Why does the bulk modulus of a filled epoxy fix its thermal expansion?

I am modelling boron nitride filled epoxy, with the filler approximated by isotropic elastic particles perfectly bonded to an isotropic elastic resin. I was handed this formula for the linear expansion coefficient A of the composite:

A = Am + (Af − Am)(1/K − 1/Km)/(1/Kf − 1/Km)

Here m is the resin, f the filler, and K without an index is the effective bulk modulus. I see no particle shape in it, no volume fraction and no shear modulus. How can that be? I would like two derivations that do not lean on each other, and a list of what each one takes for granted. And if all I have is a pair of bounds on K, what do I learn about A?

ANSWER

Shape, volume fraction and shear moduli do matter, but they enter A through a single number: the share of a hydrostatic load that the filler carries. The same number sets K. Eliminating it between the two expressions gives your formula, known as Levin's relation. It needs Kf ≠ Km. The first route below carries out that elimination; the second never mentions load shares.

Conventions

Tensile stress is positive. θ is a uniform temperature rise above a stress-free state, and there are no body forces. Angle brackets ⟨ ⟩ mean an average over the composite volume V, and φ is the filler volume fraction. A K that follows a number is the kelvin; elsewhere K is a bulk modulus.

At each point let k, G and a be the local bulk modulus, shear modulus and linear expansion coefficient, so that k is Km or Kf and a is Am or Af. Write p = (tr σ)/3 for the mean normal stress and dev for the traceless part of a tensor. The local law is

ε = [p/(3k) + aθ] I + dev σ/(2G),

and its trace is tr ε = p/k + 3aθ.

Load the outer surface with the traction t = s n, where n is the outward normal and s a constant. The effective constants are defined by

⟨tr ε⟩ = s/K + 3Aθ.   (1)

Because the composite is isotropic as a whole, its mean strain is the same in every direction, namely (s/K)/3 + Aθ.

Route 1: reciprocity and load shares

Take two separate problems on the same body.

Problem P (pressure): θ = 0 and surface traction s n. Its fields carry one prime: σ′, ε′, u′.

Problem T (temperature): temperature rise θ and no surface traction. Its fields carry two primes: σ″, ε″, u″.

The principle of virtual work says that for any stress field in equilibrium and any continuous displacement field u with strain ε,

∫ σ:ε dV = ∮ t·u dS.

The two fields need not belong to the same problem. Perfect bonding supplies the continuity of traction and displacement at the interfaces.

Step 1. Pair the stress of P with the displacement of T:

∫ σ′:ε″ dV = s ∮ n·u″ dS = s ∫ tr ε″ dV = 3AθsV.

The middle step is the divergence theorem, and the last is (1) with s = 0 in problem T.

Step 2. Pair the stress of T with the displacement of P. Problem T has no surface traction, so

∫ σ″:ε′ dV = 0.

Step 3. Insert the local law into both products:

σ″:ε′ = p″p′/k + dev σ″:dev σ′/(2G),
σ′:ε″ = p′p″/k + dev σ′:dev σ″/(2G) + 3aθp′.

The elastic parts are identical, and by step 2 their integral vanishes. What remains of step 1 is 3θ∫ a p′ dV = 3AθsV, or

A = ⟨a p′⟩/s.   (2)

The effective expansion is therefore an average of the local expansions, weighted by how a hydrostatic load is distributed when the temperature does not change.

Step 4. Find the total weight. Use virtual work once more, with σ′ and the displacement u = x, whose strain is I:

∫ tr σ′ dV = s ∮ n·x dS = 3sV, so ⟨p′⟩ = s.

Let w be the filler's share of this average, that is, the integral of p′ over the filler divided by sV. The resin's share is 1 − w. Since a is constant within each phase, (2) becomes

A = (1 − w)Am + wAf.   (3)

Step 5. Find w from K. In problem P the local volume strain is p′/k, and its average is s/K by (1). Therefore

(1 − w)/Km + w/Kf = 1/K,

w = (1/K − 1/Km)/(1/Kf − 1/Km).   (4)

Putting (4) into (3) gives

A = Am + (Af − Am)(1/K − 1/Km)/(1/Kf − 1/Km).

That is the relation. Everything geometric was contained in w, and K measures w.

Route 2: a load that makes the composite strain uniformly

This route changes temperature and load together, choosing the load so that the two phases no longer disturb each other.

Step 1. Suppose the stress is s₀ I in both phases. Each phase then strains equally in all directions, by

resin: s₀/(3Km) + Amθ,
filler: s₀/(3Kf) + Afθ.

Step 2. Choose s₀ so that these strains agree:

s₀ = 3(Af − Am)θ/(1/Km − 1/Kf).   (5)

Call the common strain ε₀.

Step 3. Check that this is a solution for the whole composite. The displacement u = ε₀x is continuous across every interface, whatever its shape. The stress s₀ I is constant, so it is in equilibrium and its traction is continuous. The local law holds in both phases by step 2. The outer traction is s₀ n. With positive bulk and shear moduli, Kirchhoff's uniqueness theorem says that the stress and strain for this traction and temperature are unique. The uniform field is therefore the response of the composite.

Step 4. Read the same state from outside. By linearity the mean strain is the sum of the response to s₀ and the response to θ, so

ε₀ = (s₀/K)/3 + Aθ.

The resin inside the composite gives the same strain as

ε₀ = s₀/(3Km) + Amθ.

Step 5. Subtract and solve for A:

A = Am + [s₀/(3θ)](1/Km − 1/K).

With (5) this is

A = Am + (Af − Am)(1/Km − 1/K)/(1/Km − 1/Kf).

Changing the sign of both numerator and denominator gives the form in your question. No stress average and no load share was used. Geometry drops out because the uniform field fits any arrangement of interfaces.

What each route assumes

Both routes assume:

• two linear elastic, isotropic phases that fill the volume, with k, G and a constant within each phase and over the temperature step;
• perfect bonding, uniform θ and no body forces;
• Kf ≠ Km;
• isotropy of the composite as a whole, so that one number A describes its expansion.

Route 1 also uses the symmetry of the elastic law, which makes the two elastic products in step 3 equal. Isotropic phases satisfy it. The route needs two separate solutions, one for load and one for temperature, but not their detailed form. If the composite is not isotropic as a whole, the same steps hold with A read as one third of the volume expansion coefficient.

Route 2 also uses superposition and uniqueness, the latter through positive moduli. It needs both phases to respond to a hydrostatic stress and to heating by equal strain in all directions. If the composite is not isotropic as a whole, it gives the complete expansion tensor Λ. With H the mean strain tensor per unit hydrostatic stress, step 4 reads ε₀ I = s₀H + θΛ.

Three of the shared premises show their role directly:

Isotropic particles. If a particle's expansion were a tensor, the integrand in (2) would contain dev σ′ as well as p′, and K would not supply that part. In route 2, matching the strains would become a tensor equation with one scalar s₀ to satisfy it.

Two phases. A third phase adds a third load share in route 1, while the equations for ⟨p′⟩ and K remain two.

Different bulk moduli. If Kf = Km, an isothermal hydrostatic load produces the uniform stress s I, whatever the shear moduli. Then w = φ and (3) gives A = (1 − φ)Am + φAf. The quotient in (4) is 0/0 and must not be used.

A direct check: one coated particle

Take a spherical filler core inside a concentric resin shell of outer radius 1, with core volume fraction φ. Let g = 4Gm/3. The radial displacement is cr in the core and dr + q/r² in the shell. The surface strain is d + q.

Continuity of displacement, continuity of radial stress and the surface load give

c = d + q/φ,
3Kf(c − Afθ) = 3Km(d − Amθ) − 4Gm q/φ,
3Km(d − Amθ) − 4Gm q = s.

For heating alone, s = 0 and the last equation gives d = Amθ + gq/Km. Insert this and c into the second equation:

q = −φKfKm(Am − Af)θ/N, with N = KmKf + g[(1 − φ)Km + φKf].

The surface strain divided by θ is then

A = Am − (Am − Af)φKf(Km + g)/N.   (6)

For loading alone, θ = 0 and the second equation gives q = −φd(Kf − Km)/(Kf + g). Dividing s by three times the surface strain gives

K = N/[(1 − φ)Kf + φKm + g].   (7)

Now put (7) into (4). The result is w = φKf(Km + g)/N, so (3) reproduces (6). The directly calculated expansion agrees with the relation for every φ and every Gm > 0.

From bounds on K to bounds on A

Differentiate the relation with respect to K, holding the phase properties fixed:

dA/dK = (Af − Am)/[K²(1/Km − 1/Kf)].

For a filler that is stiffer in bulk and expands less than the resin, this is negative. An upper bound on K gives a lower bound on A, and the reverse. If one of the two inequalities between the phases is reversed, A rises with K and the order of the bounds is kept.

The Hashin–Shtrikman theorem supplies the bounds on K for a statistically isotropic mixture. When Kf > Km and Gf ≥ Gm, the lower bound is (7) with g = 4Gm/3, and the upper bound is (7) with g = 4Gf/3.

Wider bounds need no shear moduli. From (7),

dK/dg = φ(1 − φ)(Kf − Km)²/[(1 − φ)Kf + φKm + g]²,

which is positive for 0 < φ < 1. The end points g = 0 and g → ∞ therefore enclose the Hashin–Shtrikman pair. They are the Reuss and Voigt values of K:

g = 0: 1/K = (1 − φ)/Km + φ/Kf, w = φ,
g → ∞: K = (1 − φ)Km + φKf, w = φKf/[(1 − φ)Km + φKf].

So the Reuss value of K corresponds to the plain volume average of the expansions, and the Voigt value to an average weighted by volume fraction times bulk modulus.

Numbers for a model composite

All phase properties here are assumed parameters of a model, not data for boron nitride or for an epoxy.

Resin: Km = 5 GPa, Gm = 1.4 GPa, Am = 6 × 10⁻⁵ K⁻¹.
Filler: Kf = 100 GPa, Gf = 60 GPa, Af = 5 × 10⁻⁶ K⁻¹.
Filler volume fraction: φ = 0.4.

Formula (7) and Levin's relation then give

Reuss: K = 8.06 GPa, A = 3.80 × 10⁻⁵ K⁻¹
Hashin–Shtrikman, lower K: K = 9.09 GPa, A = 3.40 × 10⁻⁵ K⁻¹
Hashin–Shtrikman, upper K: K = 27.7 GPa, A = 1.25 × 10⁻⁵ K⁻¹
Voigt: K = 43 GPa, A = 8.84 × 10⁻⁶ K⁻¹

Suppose a bulk modulus reading, made up for this example, places K within 0.5 GPa of 10 GPa. The central value gives A = 3.11 × 10⁻⁵ K⁻¹. The ends of the interval give

2.97 × 10⁻⁵ K⁻¹ ≤ A ≤ 3.26 × 10⁻⁵ K⁻¹.

This interval lies inside the Hashin–Shtrikman bounds on A. The reading narrows A without any information on particle shape.

A, the linear expansion coefficient of the composite, is plotted against K from Levin's relation, with Km = 5 GPa, Kf = 100 GPa, Am = 6 × 10⁻⁵ K⁻¹ and Af = 5 × 10⁻⁶ K⁻¹ held fixed. The straight lines mark the Hashin–Shtrikman bounds for φ = 0.4, Gm = 1.4 GPa and Gf = 60 GPa. The curve falls steeply at low K and flattens towards high K, and it turns the lower bound on K into the upper bound on A, and the reverse.

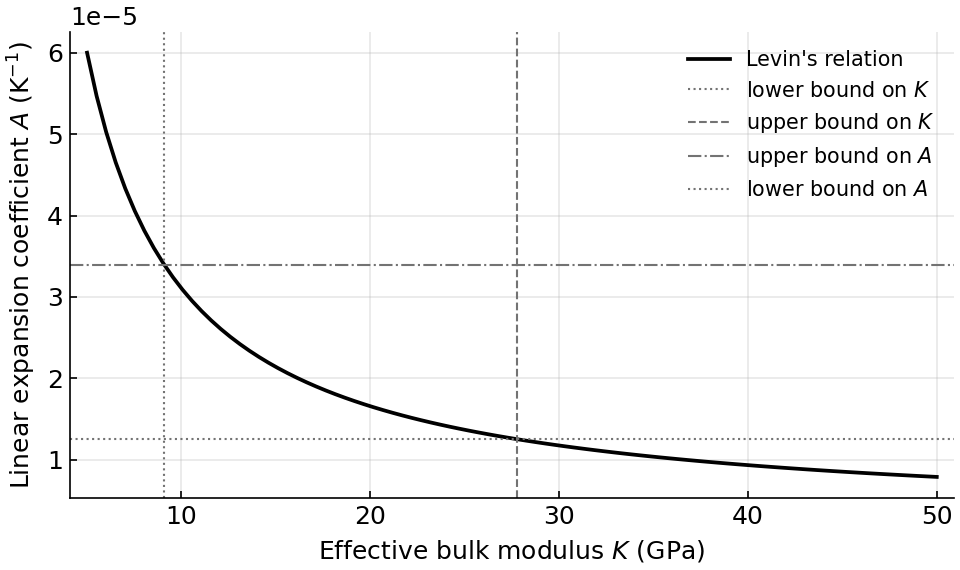

The same model shows what route 2 does. For a temperature rise of 50 K, (5) gives s₀ = −43.4 MPa. The negative sign means compression. Under that load the resin and the filler both strain by 1.05 × 10⁻⁴, and the composite strains by the same amount. Removing the compression lets the composite expand by −(s₀/K)/3, which brings its strain to Aθ. That last step is where K enters the thermal expansion.